Projector determinant QMC: weights, Green function and convergence

1. At “project the ground state out of a trial state”: the premises

The lattice has N sites, and c†_iσ creates an electron on site i with spin σ = +1 (↑) or −1 (↓). The Hamiltonian is

H = H_K + H_U,  H_K = Σ_σ Σ_ij c†_iσ K_ij c_jσ,  H_U = U Σ_i n_i↑ n_i↓,  (1)

with n_iσ = c†_iσ c_iσ, a real symmetric matrix K and U ≥ 0. Each spin has a fixed number N_p of electrons, so the state space has finite dimension. Where one spin is treated alone, σ is dropped and c†Ac stands for Σ_ij c†_i A_ij c_j.

An N × N_p matrix P of rank N_p defines the Slater state

|P⟩ = Π_μ (Σ_i c†_i P_iμ) |vac⟩,  (2)

with the factors ordered from μ = 1 on the left to μ = N_p on the right. Each column is one occupied orbital. The trial state |Ψ_T⟩ contains such a product for each spin, with the same real P, whose columns are taken orthonormal. For a Hermitian observable O that conserves both particle numbers, the quantity to be computed is

⟨O⟩_Θ = ⟨Ψ_T| e^(−ΘH) O e^(−ΘH) |Ψ_T⟩ / ⟨Ψ_T| e^(−2ΘH) |Ψ_T⟩.  (3)

The imaginary time Θ is an inverse energy. Each side is projected for a time Θ, so the whole path has length 2Θ and O stands at its mid-point.

2. At “a one-body propagator keeps a Slater state a Slater state”

For any matrix A, the anticommutation rules give [c†Ac, c†_j] = Σ_i c†_i A_ij. Define f_j(α) = exp(α c†Ac) c†_j exp(−α c†Ac). Differentiation gives df_j/dα = Σ_i f_i A_ij with f_j(0) = c†_j, and this linear system is solved by f_j(α) = Σ_i c†_i (e^(αA))_ij.

Now apply exp(c†Ac) to (2) and insert exp(−c†Ac) exp(c†Ac) after every factor. Each creation operator becomes f_j(1), and the last exponential leaves the vacuum unchanged. Hence

exp(c†Ac) |P⟩ = |e^A P⟩.  (4)

Repeated use of (4) turns a product of such operators into the product of their N × N matrices, in the same order. The matrices need not commute.

3. At “the overlap is a determinant”

Multiply out (2) and bring the creation operators into ascending site order. For a set I of N_p distinct sites, the reordering signs are the signs of permutations, so the coefficient of that occupation state is det P_I, the minor formed from the rows in I. The occupation states are orthonormal, and the Cauchy–Binet theorem sums the products of minors:

⟨P′|P⟩ = Σ_I (det P′_I)* det P_I = det(P′†P).  (5)

The same expansion shows that |PX⟩ = det X |P⟩ for any N_p × N_p matrix X. An invertible mixing of the columns changes the state by a scalar factor.

4. At “discretize time and decouple the interaction”

Equation (4) does not cover H_U, which is quartic. Cut the path into an even number M of slices of length ε = 2Θ/M and define

T = e^(−εH_K/2) e^(−εH_U) e^(−εH_K/2).  (6)

Expansion gives T = 1 − εH + (ε²/2)(H_K² + H_K H_U + H_U H_K + H_U²) + O(ε³), which agrees with e^(−εH) through second order. The M slices therefore accumulate an error O(ε²) at fixed Θ.

On one site, introduce a variable s = ±1 through

exp(−εU n_↑ n_↓) = ½ Σ_s exp[λs(n_↑ − n_↓) − εU(n_↑ + n_↓)/2],  cosh λ = e^(εU/2).  (7)

Both sides are diagonal in the occupations, so three cases prove the identity. The empty site gives 1 on both sides. The doubly occupied site gives e^(−εU) on both sides. A singly occupied site gives 1 on the left and e^(−εU/2) cosh λ on the right, which fixes λ. Since U ≥ 0, λ is real, and we take λ ≥ 0.

5. At “the weight is a determinant”

Use (7) on every site i of every slice l, with variables s_il. The second term in its exponent sums over the sites to the constant −εUN_p. What remains is a one-body operator for each spin. With S_l the diagonal matrix of the s_il, slice l is represented by

B_l,σ = e^(−εK/2) e^(σλS_l) e^(−εK/2).  (8)

For τ = lε and τ′ = l′ε with l > l′, write B(τ,τ′) = B_l B_(l−1) … B_(l′+1), later slices standing to the left, and set B(τ,τ) = 1.

Bilinears of opposite spin commute and the trial state is a product, so the matrix element for a given configuration s of all NM variables factorizes in spin. Equation (4) propagates each factor and (5) closes it:

⟨Ψ_T|T^M|Ψ_T⟩ = C Σ_s W(s),  W = W_↑ W_↓,  W_σ = det[P† B_σ(2Θ,0) P].  (9)

The constant C = 2^(−NM) e^(−2ΘUN_p) does not depend on s and cancels from (3). The determinant has size N_p × N_p.

6. At “the Green function follows”

Cut the path at a slice boundary τ and define, for one spin,

R = B(τ,0) P,  L = P† B(2Θ,τ).  (10)

R is N × N_p and L is N_p × N. The ket at the cut is |R⟩, the bra is ⟨L†|, and their overlap det(LR) equals W_σ for every τ. Assume from here on that no configuration has zero weight, so that LR has an inverse. The expectation value in one configuration is ⟨O⟩_s = ⟨L†|O|R⟩/det(LR), with one bra, ket and determinant for each spin on which O acts.

Insert a source at the cut. By (4) and (5), ⟨L†|exp(α c†Ac)|R⟩ = det(L e^(αA) R). Jacobi's formula, d ln det X = tr(X⁻¹ dX), gives the derivative at α = 0, and cycling the factors under the trace yields

⟨c†Ac⟩_s = tr[(LR)⁻¹ L A R] = tr(Aρ),  ρ = R(LR)⁻¹L.

Choose A with a single entry 1 in row j and column i. Then ⟨c†_j c_i⟩_s = ρ_ij, with the indices reversed. We define the equal-time Green function by G_ij = ⟨c_i c†_j⟩_s. Since c_i c†_j = δ_ij − c†_j c_i,

G = 1 − R(LR)⁻¹L.  (11)

For N_p < N the matrices L and R are rectangular, so (LR)⁻¹ cannot be split into two inverses that cancel the outer factors.

7. At “G is a projector”

In ρ² = R(LR)⁻¹(LR)(LR)⁻¹L the middle factors cancel, leaving ρ² = ρ. Cycling the trace gives tr ρ = tr[(LR)⁻¹LR] = N_p. Therefore

G² = G,  tr G = N − N_p,  GR = 0,  LG = 0.  (12)

G has N_p eigenvalues 0 and N − N_p eigenvalues 1. It annihilates the columns of R and acts as the identity on the vectors that L annihilates.

These relations do not make G Hermitian, because L and R contain different slices. For example, the column R = (1, 1)ᵀ and the row L = (2, −1) give LR = 1 and a matrix ρ with diagonal entries 2 and −1. Idempotence thus does not confine the occupations of a single configuration to the interval from 0 to 1.

Replacing R by RX and L by YL, with X and Y invertible, leaves (11) unchanged, since (YLRX)⁻¹ = X⁻¹(LR)⁻¹Y⁻¹. The columns of R and the rows of L may therefore be orthonormalized after any slice. G is unaffected, and the weight is recovered by keeping the factors det X and det Y.

8. At “Wick's theorem holds for each configuration”

Use two sources and put Φ(α,β) = det(L e^(αA) e^(βA′) R). The mixed derivative of ln Φ at the origin is ⟨(c†Ac)(c†A′c)⟩_s − ⟨c†Ac⟩_s⟨c†A′c⟩_s. The α derivative at α = 0 is tr[(L e^(βA′) R)⁻¹ L A e^(βA′) R]. Differentiating this in β, with d(X⁻¹) = −X⁻¹(dX)X⁻¹, gives tr(AA′ρ) − tr(AρA′ρ). Hence

⟨(c†Ac)(c†A′c)⟩_s = tr(Aρ) tr(A′ρ) + tr(AGA′ρ).  (13)

For A = A′ = 1 the last term is the variance of the particle number. It equals tr(G − G²) and vanishes by (12), as a fixed N_p requires.

Operators of opposite spin factorize without an exchange term. The energy of one configuration is therefore

⟨H⟩_s = tr(Kρ_↑) + tr(Kρ_↓) + U Σ_i (ρ_↑)_ii (ρ_↓)_ii.  (14)

9. At “sample the fields”

Decoupling the numerator of (3) in the same way gives C Σ_s W(s)⟨O⟩_s, with the cut at τ = Θ. All matrices are real, so W is real, but (9) imposes no sign on it. Writing W = |W| sgn W gives, up to the O(ε²) error of (6),

⟨O⟩_Θ = Σ_s W⟨O⟩_s / Σ_s W = [⟨O⟩_s sgn W] / [sgn W],  (15)

where the square brackets denote averages with probability proportional to |W|.

The effect of reversing one variable s_il follows from G. That variable sits in the middle of slice l, so move the cut back from τ = lε by half a kinetic step: R₁ = e^(εK/2)R and L₁ = L e^(−εK/2). Their product is still LR, and (11) becomes G₁ = e^(εK/2) G e^(−εK/2). The reversal multiplies row i of R₁ by 1 + γ, where γ = exp(−2σλs_il) − 1 contains the old value of s_il.

With e_i the unit column of site i, LR changes by the rank-one term γ(L₁e_i)(e_iᵀR₁). The matrix determinant lemma, det(X + pqᵀ) = (1 + qᵀX⁻¹p) det X, then gives

r_σ = W′_σ/W_σ = 1 + γ[1 − (G₁)_ii].  (16)

Accepting the reversal with probability min(1, |r_↑r_↓|) satisfies detailed balance, because |W| min(1, |W′/W|) = min(|W|, |W′|) is symmetric in the two configurations.

10. At “the projection converges exponentially”: two different rates

Return to (3) with the full operator e^(−ΘH). Project |Ψ_T⟩ onto each eigenspace of H, discard the projections that vanish, and normalize the others to states |n⟩. Then

|Ψ_T⟩ = Σ_n a_n |n⟩,  a_n > 0,  E_0 < E_1 < E_2 < … .

This construction assigns one state to each level, whatever its degeneracy. E_0 is the ground-state energy provided the trial state overlaps the ground eigenspace. Suppose that at least two levels occur, since otherwise (3) does not depend on Θ. Write Δ_n = E_n − E_0, Δ = Δ_1 and O_nn′ = ⟨n|O|n′⟩.

Apart from a factor that cancels in (3), the projected state is |0⟩ + Σ_n x_n|n⟩, with x_n = (a_n/a_0) e^(−ΘΔ_n). Here and in (17) and (19) the sums run over n, n′ ≥ 1. Substituting and subtracting O_00 gives

⟨O⟩_Θ − O_00 = [2 Σ_n x_n Re O_n0 + Σ_nn′ x_n x_n′ (O_nn′ − O_00 δ_nn′)] / (1 + Σ_n x_n²).  (17)

Call O generic if Re O_10 ≠ 0. The slowest term is then linear in x_1:

⟨O⟩_Θ − O_00 ≃ 2 (a_1/a_0) Re O_10 e^(−ΘΔ).  (18)

The sign ≃ means that the ratio of the two sides tends to 1 as Θ → ∞. This holds because the sums are finite and every other term decays at least as fast as e^(−ΘΔ_2) or e^(−2ΘΔ).

For O = H the elements O_n0 vanish and O_nn′ = E_n δ_nn′. The linear terms drop out of (17), and E(Θ) = ⟨H⟩_Θ obeys

E(Θ) − E_0 = Σ_n Δ_n x_n² / (1 + Σ_n x_n²) ≃ Δ (a_1/a_0)² e^(−2ΘΔ).  (19)

The energy approaches E_0 from above, at twice the rate of a generic observable. The linear terms also vanish for any other O that commutes with H, since such an operator has no elements between different levels. Eliminating Θ between (18) and (19) shows that the error of a generic observable is asymptotically proportional to the square root of the energy error.

11. At “measure in the middle”

Place O at time τ, so that the ket is projected for τ and the bra for 2Θ − τ. For real O_10, the two terms linear in a_1/a_0 add up to

(a_1/a_0) O_10 [e^(−τΔ) + e^(−(2Θ−τ)Δ)] = 2 (a_1/a_0) O_10 e^(−ΘΔ) cosh[(τ − Θ)Δ].

Their magnitude is least at τ = Θ. At τ = 0 the ket is not projected at all, and the limit Θ → ∞ is the mixed element ⟨0|O|Ψ_T⟩/a_0 in place of O_00. The energy does not depend on τ, because H commutes with both exponentials.

12. At “Δ is the gap”: which gap

Let Q commute with H, and let Q|Ψ_T⟩ = χ|Ψ_T⟩. Q commutes with the projector onto every eigenspace of H, so each |n⟩ also has the eigenvalue χ. The expansion of comment 10 thus stays within the symmetry sector of the trial state, the common eigenspace of all such Q.

If the trial state overlaps the two lowest levels of that sector, Δ is the gap between them. If it overlaps the lowest but misses the second, Δ is larger. Levels of other sectors do not enter (17), even when they lie lower. A single field configuration need not have the symmetry, but the sum (9) rebuilds T, which commutes with every Q that commutes with both H_K and H_U.

A closed shell fixes the sector as follows. Let the columns of P span complete eigenspaces of a real symmetric matrix K_T, and let u be a permutation of the sites that commutes with K and K_T. Then u maps that span onto itself, so uP = PX with X orthogonal. By comment 3 each spin acquires the factor det X = ±1, and the trial state has χ = (det X)² = 1.

The trial state is also a singlet. Its spin projection is zero, and the spin-raising operator annihilates it, because it would move a down electron into an orbital already filled with an up electron.

13. At “the time step is a separate error”

T has the form Y†Y with the invertible operator Y = e^(−εH_U/2) e^(−εH_K/2), so it is positive definite. It can be written T = e^(−εH_ε) with H_ε Hermitian, and comment 4 gives H_ε = H + O(ε²). At finite ε, the sums in (15) project with H_ε, and (17) holds with its eigenstates and gaps.

The measured operator H need not be diagonal in those eigenstates. Its off-diagonal elements are those of H − H_ε and are O(ε²). The measured energy can therefore contain a term of order ε² e^(−ΘΔ). Equation (19) applies when ε → 0 is taken at fixed Θ, or when H_K and H_U commute, so that T = e^(−εH).

14. Numerical illustration: ten electrons on the 4 × 4 cluster

Take periodic boundaries, coordinates x, y = 0, …, 3 and the site index j = x + 4y. Let K have the element −t between nearest neighbours, with t > 0. Then N = 16 and N_p = 5, and all results below belong to this model.

The eigenvalues of K are −2t(cos k_x + cos k_y), with k_x and k_y multiples of π/2. They are −4t, −2t, 0, 2t and 4t, with multiplicities 1, 4, 6, 4 and 1. Five electrons per spin fill the two lowest levels. At U = 0 this closed shell has E_0 = −24t, and its lowest excitation costs 2t. Its real orbitals φ_μ are

1/4,  cos(πx/2)/√8,  sin(πx/2)/√8,  cos(πy/2)/√8,  sin(πy/2)/√8,

with energies −w_μ, where w_1 = 4t and the other four w_μ equal 2t.

The trial state. Take K_T = K + hη, where η is diagonal with entries (−1)^(x+y) and h = 1.5 t is an assumed parameter. Hopping connects sites of opposite sign, so ηK = −Kη, and ηφ_μ has energy +w_μ. In the pair φ_μ, ηφ_μ the matrix K_T has diagonal entries −w_μ, +w_μ and off-diagonal entries h, hence eigenvalues ±√(w_μ² + h²). The six zero-energy orbitals acquire the energies ±h. The five lowest orbitals of K_T thus form a closed shell, with columns

P_μ = (φ_μ − b_μ ηφ_μ)/√(1 + b_μ²),  b_μ = h/[w_μ + √(w_μ² + h²)].  (20)

Here b_1 = 0.181, and the other four share the value b = 0.333.

One configuration. Assume U = 4 t and ε = 0.125/t, with M = 8. Then Θ = 0.50/t and λ = 0.7369. Choose the configuration s_jl = sgn sin[(j + 1)² l] for l = 1, …, 8, with the argument in radians. Equations (8) and (9) give

W_↑ = 2.568 × 10⁶,  W_↓ = 1.888 × 10⁹.

At the mid-point, (11) gives tr G_↑ = 11.00, and G_↑² − G_↑ vanishes to rounding error. The Frobenius norm of G_↑ − G_↑†, the root of the sum of its squared entries, is 4.65, so this projector is not Hermitian. By (14), the value that this configuration contributes to the weighted average (15) is ⟨H⟩_s = −22.94 t.

Reversing the variable on site j = 5 of slice l = 4 gives, by (16), r_↑ = 2.055 and r_↓ = 0.8387, with product 1.724. Recomputing both determinants from (9) gives W′/W = 1.724.

The two rates. Keep the trial state and set U = 0. Then λ = 0, all configurations have the same weight, and (6) carries no time-step error, so one evaluation of (11) gives (3). The columns of R = e^(−ΘK)P are proportional to φ_μ − z_μ ηφ_μ, with z_μ = b_μ exp(−2w_μΘ). They are mutually orthogonal and L = R†, so ρ is the sum of the projectors onto them.

Each column, once normalized, has the energy −w_μ + 2w_μz_μ²/(1 + z_μ²) and the expectation value −2z_μ/(1 + z_μ²) of η. For the energy and the staggered density m = (1/16) Σ_jσ η_jj n_jσ, summing over orbitals and spins gives

E(Θ) − E_0 = 4 Σ_μ w_μ z_μ²/(1 + z_μ²),  ⟨m⟩_Θ = −(1/4) Σ_μ z_μ/(1 + z_μ²).  (21)

Comments 10 and 12 predict the asymptotes independently. Translation by (1,1) commutes with K and K_T, so the trial state and the ground state both have χ = 1. An excitation of energy 2t takes an electron from an orbital with k_x + k_y = ±π/2 to one with k_x + k_y = 0 or π, modulo 2π. It changes the phase of χ by ±π/2 and lies outside the sector. All excitation energies are multiples of 2t, so the next candidate is 4t.

That level occurs in the trial state. Expanding (20) produces eight determinants, from four orbitals and two spins, in which one φ_μ with w_μ = 2t is replaced by ηφ_μ. Each costs 4t, has the amplitude −b relative to the ground state, and is connected to it by the element 1/16 of m. Therefore Δ = 4t, a_1/a_0 = √8 b and m_10 = −√8/16, while m_00 = 0. Equations (19) and (18) become

E(Θ) − E_0 ≃ 32 t b² e^(−8tΘ),  ⟨m⟩_Θ ≃ −b e^(−4tΘ).  (22)

The table lists the values from (21), each followed in parentheses by its asymptote from (22).

tΘ | (E(Θ) − E_0)/t | ⟨m⟩_Θ
0.5 | 0.06517 (0.06512) | −0.04585 (−0.04511)
1.0 | 0.001193 (0.001193) | −0.006120 (−0.006105)
1.5 | 2.185 × 10⁻⁵ (2.185 × 10⁻⁵) | −8.265 × 10⁻⁴ (−8.263 × 10⁻⁴)
2.0 | 4.001 × 10⁻⁷ (4.001 × 10⁻⁷) | −1.118 × 10⁻⁴ (−1.118 × 10⁻⁴)

Between the last two rows, the logarithm of the energy error falls with slope 8.000 t and that of |⟨m⟩_Θ| with slope 4.001 t. These match 2Δ and Δ for the sector gap Δ = 4t, which is twice the lowest excitation energy 2t of the cluster at U = 0.

The projection time Θ is varied in the figure at fixed U = 0 and h = 1.5 t, with the energy error and |⟨m⟩_Θ| from (21) shown as markers and their asymptotes (22) as lines. On the logarithmic scale the markers follow the lines over the whole range, and the energy error falls twice as steeply as the staggered density. The uppermost line, b e^(−2tΘ), shows for comparison the slower decay that |⟨m⟩_Θ| would have if the lowest excitation of the cluster, rather than the sector gap, set the rate.

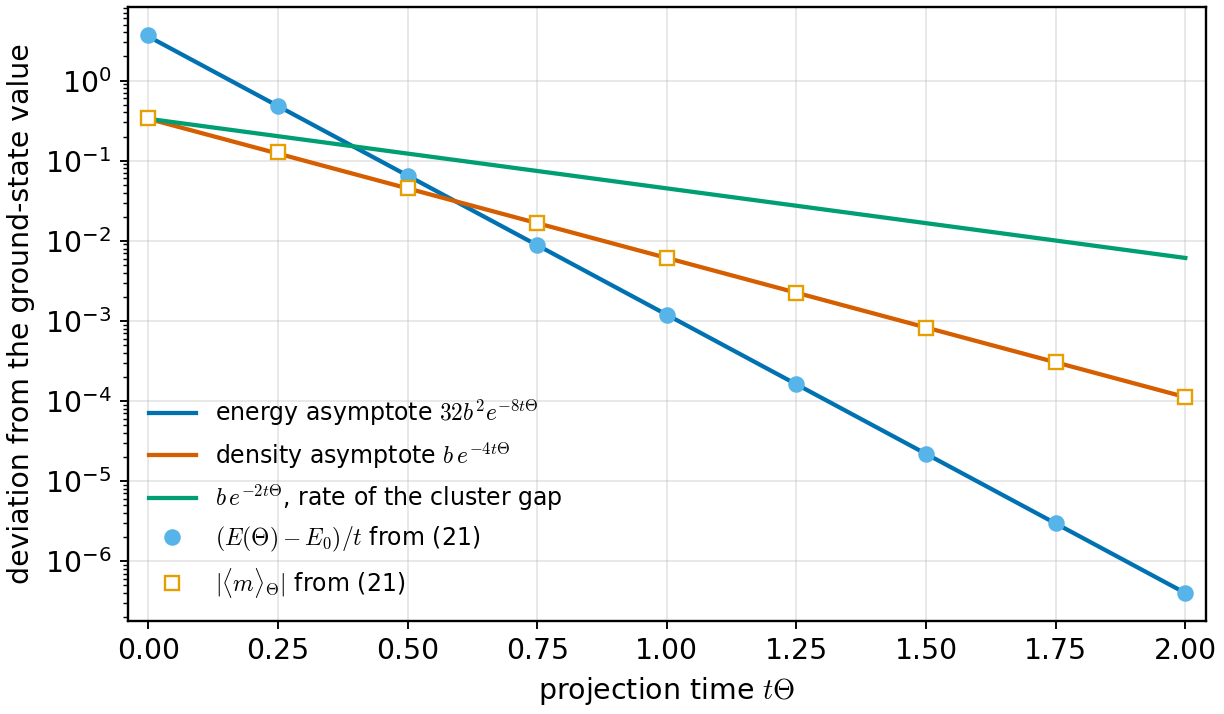

